# Exponential switching recovers stationary perturbation theory

Switch a static perturbation on as $e^{\eta t}$ from $t=-\infty$, follow the quantum state to $t=0$, and let the rate $\eta$ go to zero. The state acquires the admixtures of stationary perturbation theory. Its phase diverges as $1/\eta$, and the coefficients of that divergence contain the energy shifts. The derivation below works with a power series in the perturbation and applies to every order. The illustration treats two mutually repelling electrons bound to a charged centre in a semiconductor.

## 1. Premises and conventions

- The state space has a finite number of dimensions. $H_0$ and $V$ are Hermitian and independent of time.
- $H_0|n\rangle=E_n|n\rangle$ with orthonormal $|n\rangle$, and $V_{nm}=\langle n|V|m\rangle$.
- The starting level is nondegenerate: $E_n\neq E_0$ for all $n\neq0$.
- The Hamiltonian for $t\le 0$ is

$$H(t)=H_0+\lambda e^{\eta t}V,\qquad \eta>0 .$$

The real number $\lambda$ counts orders and is set to 1 at the end. Expansion in $\lambda$ is done at fixed $\eta$; the limit $\eta\to0$ is then taken in each coefficient.

The amplitudes $c_n$ are defined with the free phases removed:

$$|\psi(t)\rangle=\sum_n c_n(t)\,e^{-iE_nt/\hbar}|n\rangle,\qquad c_n(-\infty)=\delta_{n0}.$$

It is convenient to remove the single phase $e^{-iE_0t/\hbar}$ instead, by writing $|\psi\rangle=e^{-iE_0t/\hbar}|\chi\rangle$. Then $\langle0|\chi\rangle=c_0$ at all times, and $\langle n|\chi\rangle=c_n$ at $t=0$. The Schrödinger equation becomes

$$i\hbar\frac{d}{dt}|\chi\rangle=\left(H_0-E_0+sV\right)|\chi\rangle,\qquad s=\lambda e^{\eta t}. \tag{1}$$

## 2. The solution as a power series

Try $|\chi\rangle=\sum_{k\ge0}s^k|\chi_k\rangle$ with $|\chi_0\rangle=|0\rangle$. Since $ds^k/dt=k\eta s^k$, equating the coefficients of $s^k$ in (1) gives

$$\langle n|\chi_k\rangle=\frac{\langle n|V|\chi_{k-1}\rangle}{E_0-E_n+ik\hbar\eta},\qquad k\ge1. \tag{2}$$

The denominator has a modulus of at least $k\hbar\eta$. Hence

$$\|\chi_k\|\le\frac{\|V\|}{k\hbar\eta}\|\chi_{k-1}\|\le\frac{1}{k!}\left(\frac{\|V\|}{\hbar\eta}\right)^k ,$$

and the series converges for every $s$ when $\eta>0$. It tends to $|0\rangle$ as $t\to-\infty$, as required. It is also the unique solution with this starting condition: the difference of two such solutions obeys (1), so its norm is constant, and that norm vanishes at $t=-\infty$.

At $t=0$ we have $s=\lambda$. The term $k=1$ therefore gives, for $n\ne0$,

$$\boxed{\,c_n(0)=\frac{\lambda V_{n0}}{E_0-E_n+i\hbar\eta}+O(\lambda^2)\,} \tag{3}$$

The same result follows from the time integral of first-order theory, with $\omega_{n0}=(E_n-E_0)/\hbar$:

$$-\frac{i\lambda V_{n0}}{\hbar}\int_{-\infty}^0e^{(\eta+i\omega_{n0})t}dt
=-\frac{i\lambda V_{n0}}{\hbar(\eta+i\omega_{n0})}
=\frac{\lambda V_{n0}}{E_0-E_n+i\hbar\eta}.$$

For $n=0$ the denominator in (2) is $ik\hbar\eta$, which vanishes with $\eta$. This is the source of the divergence, and it has to be separated from the rest of the state.

## 3. Separating the diverging factor

The function $c_0(s)$ is a convergent power series with $c_0=1$ at $s=0$. It is nonzero near $s=0$, so its logarithm and the quotient

$$|\Phi\rangle=\frac{|\chi\rangle}{c_0},\qquad \langle0|\Phi\rangle=1,$$

also have power series there. Define an energy from the rate of change of $c_0$:

$$\varepsilon(s)=i\hbar\frac{d\ln c_0}{dt}=i\hbar\eta\,s\frac{d\ln c_0}{ds}. \tag{4}$$

The component of (1) along $|0\rangle$ reads $i\hbar\,dc_0/dt=s\langle0|V|\chi\rangle$. Division by $c_0$ gives

$$\varepsilon(s)=s\langle0|V|\Phi\rangle. \tag{5}$$

Now insert $|\chi\rangle=c_0|\Phi\rangle$ in (1), use the product rule and divide by $c_0$:

$$i\hbar\eta\,s\frac{d}{ds}|\Phi\rangle+\varepsilon|\Phi\rangle=(H_0-E_0+sV)|\Phi\rangle. \tag{6}$$

Write $|\Phi\rangle=\sum_k s^k|\Phi^{(k)}\rangle$ and $\varepsilon=\sum_{k\ge1}s^k\varepsilon_k$. From (5),

$$\varepsilon_k=\langle0|V|\Phi^{(k-1)}\rangle .$$

For $n\neq0$ and $k\ge1$, the coefficient of $s^k$ in (6) gives

$$(E_0-E_n+ik\hbar\eta)\,\Phi_n^{(k)}=\langle n|V|\Phi^{(k-1)}\rangle-\sum_{j=1}^{k-1}\varepsilon_j\Phi_n^{(k-j)}, \tag{7}$$

while $\Phi_0^{(k)}=0$ for $k\ge1$, because $\langle0|\Phi\rangle=1$.

Equation (7) contains no vanishing denominator. Since $E_0-E_n\ne0$, each $\Phi_n^{(k)}$ has a finite limit as $\eta\to0$ if the lower orders have one. The zeroth order is $|0\rangle$, so induction gives finite limits for all $\Phi^{(k)}$ and $\varepsilon_k$.

In this limit the first term of (6) drops out of every coefficient, leaving

$$(H_0+sV)|\Phi\rangle=(E_0+\varepsilon)|\Phi\rangle . \tag{8}$$

This is the stationary eigenvalue equation, with the normalisation $\langle0|\Phi\rangle=1$. In a finite space, a nondegenerate eigenvalue and its eigenvector, normalised in this way, have power series near $s=0$. Their coefficients obey (7) with $\eta=0$, and that recursion determines them uniquely. Switching and stationary theory therefore agree order by order.

## 4. The first two orders

The first step of the recursion gives

$$\varepsilon_1=V_{00},\qquad \Phi_n^{(1)}=\frac{V_{n0}}{E_0-E_n+i\hbar\eta}\quad(n\ne0).$$

The second energy coefficient is then

$$\varepsilon_2(\eta)=\sum_{n\ne0}\frac{|V_{n0}|^2}{E_0-E_n+i\hbar\eta}. \tag{9}$$

As $\eta\to0$ these become the stationary shifts

$$\boxed{\,E^{(1)}=V_{00},\qquad E^{(2)}=\sum_{n\ne0}\frac{|V_{n0}|^2}{E_0-E_n}\,} \tag{10}$$

The amplitude $c_0$ follows by integrating (4) from $s=0$, where $\ln c_0=0$, to $s=\lambda$. Each term contributes $\int_0^\lambda s^{k-1}ds=\lambda^k/k$, so

$$\ln c_0(0)=-\frac{i}{\hbar\eta}\left[\lambda V_{00}+\frac{\lambda^2}{2}\varepsilon_2(\eta)\right]+O(\lambda^3). \tag{11}$$

To separate phase and modulus, make the denominator in (9) real:

$$\varepsilon_2(\eta)=\sum_{n\ne0}|V_{n0}|^2\,\frac{E_0-E_n-i\hbar\eta}{(E_0-E_n)^2+\hbar^2\eta^2}.$$

The real part differs from $E^{(2)}$ by a term of order $\eta^2$. After division by $\eta$ that difference still vanishes in the limit. Through second order, the phase is

$$\boxed{\,\arg c_0(0)=-\frac1\hbar\left[\frac{\lambda E^{(1)}}{\eta}+\frac{\lambda^2E^{(2)}}{2\eta}\right]+O(\lambda^2\eta)+O(\lambda^3)\,} \tag{12}$$

The imaginary part of $\varepsilon_2$ gives the modulus:

$$\ln|c_0(0)|=-\frac{\lambda^2}{2}\sum_{n\ne0}\frac{|V_{n0}|^2}{(E_0-E_n)^2+\hbar^2\eta^2}+O(\lambda^3). \tag{13}$$

By (3), this is $-\frac12\sum_{n\neq0}|c_n(0)|^2$ to second order. It is the loss of amplitude that conservation of the norm requires.

### Reading the energies from the phase

The factor $1/2$ in (12) comes from the time dependence of the shift. The first-order shift grows as $e^{\eta t}$ and the second-order shift as $e^{2\eta t}$, and their time integrals up to $t=0$ are $1/\eta$ and $1/(2\eta)$. Two equivalent procedures recover the energies:

1. Take the coefficients of $\lambda$ and $\lambda^2$ in the phase. Multiply the first by $-\hbar\eta$ and the second by $-2\hbar\eta$, then let $\eta\to0$.
2. Take $-\hbar\,d(\arg c_0)/dt$ at $t=0$. The derivative supplies the factors $\eta$ and $2\eta$, and the limit is $\lambda E^{(1)}+\lambda^2E^{(2)}$ through second order.

Multiplying the whole phase by $-\hbar\eta$ would instead give $\lambda E^{(1)}+\lambda^2E^{(2)}/2$, which is not the energy shift.

## 5. Two electrons on a charged centre

### The model

Consider a model donor in a semiconductor: a fixed core of charge $+Ze$ that binds two electrons. It is a two-electron ion of charge number $Z$ embedded in a dielectric. The band is taken as isotropic and parabolic with effective mass $m^*=m_rm_e$, and all Coulomb forces are divided by a relative permittivity $\epsilon$. The natural units of energy and length are

$$E^*=\frac{m_r}{\epsilon^2}E_h,\qquad a^*=\frac{\epsilon}{m_r}a_0,$$

where $E_h$ is the Hartree energy and $a_0$ the Bohr radius. Setting $m_r=\epsilon=1$ and $Z=3$ turns the same equations into those for Li$^+$ with a fixed nucleus.

With $\rho=Zr/a^*$, the one-electron Hamiltonian is $Z^2E^*\hat h$, where $\hat h=-\frac12\nabla_\rho^2-1/\rho$. The perturbation is the electron repulsion $V=ZE^*/\rho_{12}$. We use two orthonormal $s$ orbitals, whose radial functions $P=\rho R$ are

$$P_0=2\rho e^{-\rho},\qquad P_1=\frac{2}{\sqrt3}\,\rho(3-2\rho)e^{-\rho}.$$

The state space is restricted to two spatially symmetric states, each multiplied by the spin singlet:

$$|0\rangle=\phi_0\phi_0,\qquad |1\rangle=\frac{\phi_0\phi_1+\phi_1\phi_0}{\sqrt2}.$$

$H_0$ and $V$ are replaced by their matrices in this space, so the premises of Section 1 hold.

### Matrix elements

The orbital $\phi_0$ obeys $\hat h\phi_0=-\frac12\phi_0$, so $H_0$ does not couple the two states. For $\phi_1$,

$$\langle\phi_1|\hat h|\phi_1\rangle=\int_0^\infty P_1\left(-\tfrac12P_1''-\frac{P_1}{\rho}\right)d\rho=\frac16 .$$

The two energies are therefore $E_0=-Z^2E^*$ and $E_1=-Z^2E^*/3$, with the gap $\Delta=E_1-E_0=\frac23Z^2E^*$.

For $s$ orbitals, the angular average of $1/\rho_{12}$ is one over the larger radius. The potential of the density $P_0^2$ is then

$$U(\rho)=\frac1\rho\int_0^\rho P_0^2\,d\rho'+\int_\rho^\infty\frac{P_0^2}{\rho'}\,d\rho'=\frac1\rho-\left(1+\frac1\rho\right)e^{-2\rho}.$$

It gives

$$\int_0^\infty P_0^2U\,d\rho=\frac58,\qquad \int_0^\infty P_0P_1U\,d\rho=\frac{5}{16\sqrt3},\qquad \int_0^\infty P_1^2U\,d\rho=\frac12 .$$

The element $V_{11}$ also needs the exchange integral. The product $P_0P_1$ integrates from 0 to $\rho$ to $Q(\rho)=\frac{4}{\sqrt3}\rho^3e^{-2\rho}$, and the two orderings of the radii contribute equally:

$$K=2\int_0^\infty P_0P_1\frac{Q}{\rho}\,d\rho=\frac18 .$$

Both halves of $|1\rangle$ couple to $|0\rangle$, which supplies a factor $\sqrt2$ in $V_{10}$. Thus

$$V_{00}=\frac58ZE^*,\qquad V_{10}=\frac{5}{8\sqrt6}ZE^*,\qquad V_{11}=\left(\frac12+\frac18\right)ZE^*=V_{00}.$$

Equation (10) now yields

$$E^{(1)}=\frac58ZE^*,\qquad E^{(2)}=-\frac{V_{10}^2}{\Delta}=-\frac{25}{256}E^* .$$

The second-order shift does not depend on $Z$, because both $V_{10}^2$ and $\Delta$ are proportional to $Z^2$. The sum through second order is a perfect square:

$$E_0+E^{(1)}+E^{(2)}=-\left(Z-\frac{5}{16}\right)^2E^* .$$

A variational calculation gives the same value. Let both electrons occupy an orbital proportional to $e^{-\zeta r/a^*}$. Scaling the expectation values for $\phi_0$ gives the energy $(\zeta^2-2Z\zeta+\frac58\zeta)E^*$, whose minimum lies at $\zeta=Z-\frac5{16}$. In this model, the second-order shift is thus the energy gained by adapting the orbital exponent to the repulsion.

### A solution without truncation in $V$

Because $V_{11}=V_{00}$, the diagonal part of $V$ multiplies both amplitudes by $e^{-iV_{00}s/(\hbar\eta)}$. The remaining part couples the two states through $V_{10}$ alone. Two successive steps of (2) lead from $|0\rangle$ through $|1\rangle$ back to $|0\rangle$, so at $\lambda=1$

$$c_0(0)=e^{-iV_{00}/(\hbar\eta)}\sum_{m\ge0}b_m,\qquad
\frac{b_m}{b_{m-1}}=\frac{V_{10}^2}{2mi\hbar\eta\,[-\Delta+(2m-1)i\hbar\eta]},\qquad b_0=1. \tag{14}$$

This sum provides a check on the second-order phase.

### Numbers

Take $Z=$ 2, an assumed effective-mass ratio $m_r=$ 0.3 and an assumed relative permittivity $\epsilon=$ 12. Choose a switching rate with $\hbar\eta=$ 2 meV, which corresponds to $1/\eta=$ 0.329 ps. All results below belong to this two-state model.

**Energies.** The unit is $E^*=$ 56.7 meV and the gap is $\Delta=$ 151 meV.

- Without repulsion: $E_0=$ −226.76 meV.
- First-order shift: $E^{(1)}=$ 70.9 meV.
- Second-order shift: $E^{(2)}=$ −5.54 meV.
- Sum through second order: −161.43 meV.
- Lowest eigenvalue of the full two-state matrix: −161.25 meV.

**Admixture.** Equation (3) gives $c_1(0)$ a real part of −0.191 and an imaginary part of −0.00253. The stationary coefficient is $-V_{10}/\Delta=$ −0.191.

The real part of $c_1(0)$ levels off at the stationary coefficient as the switching becomes slower, while the imaginary part tends to zero. The curves show the first-order amplitude (3) against $\hbar\eta$, with $Z=$ 2, $m_r=$ 0.3 and $\epsilon=$ 12 held fixed. The two parts are equal at $\hbar\eta=\Delta$, where the imaginary part has its largest magnitude.

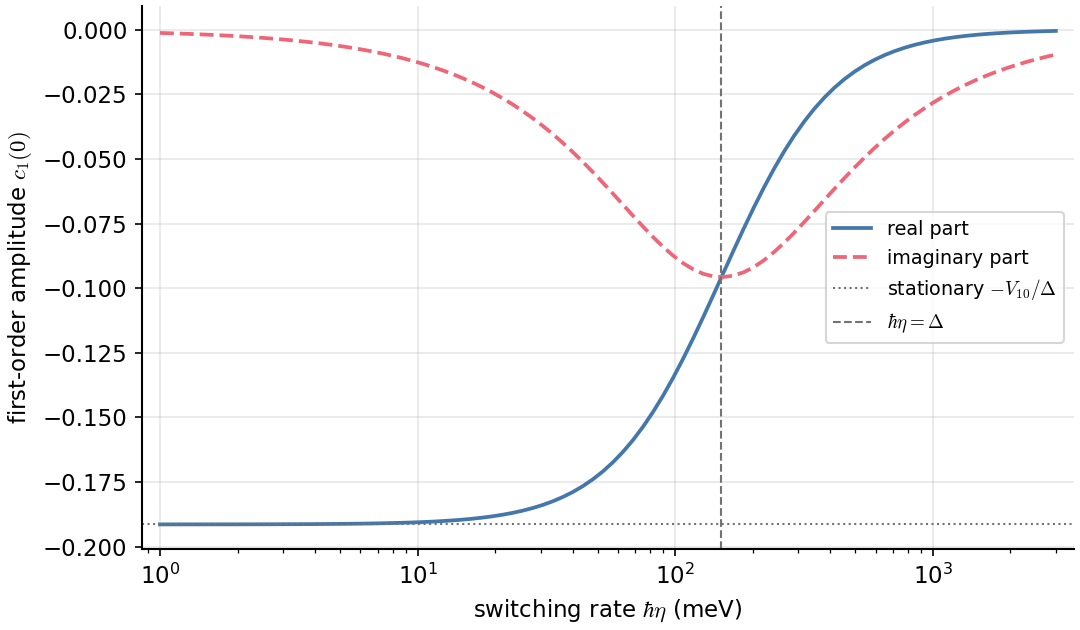

**Phase.** The first-order contribution to $\arg c_0(0)$ is $-E^{(1)}/(\hbar\eta)=$ −35.4 rad. The second-order contribution is $-E^{(2)}/(2\hbar\eta)=$ 1.38 rad. The sum in (14), which keeps all orders, gives 1.36 rad in place of the second-order value.

Multiplying the second-order contribution by $-2\hbar\eta$ returns $E^{(2)}=$ −5.54 meV, the shift obtained from the stationary formula.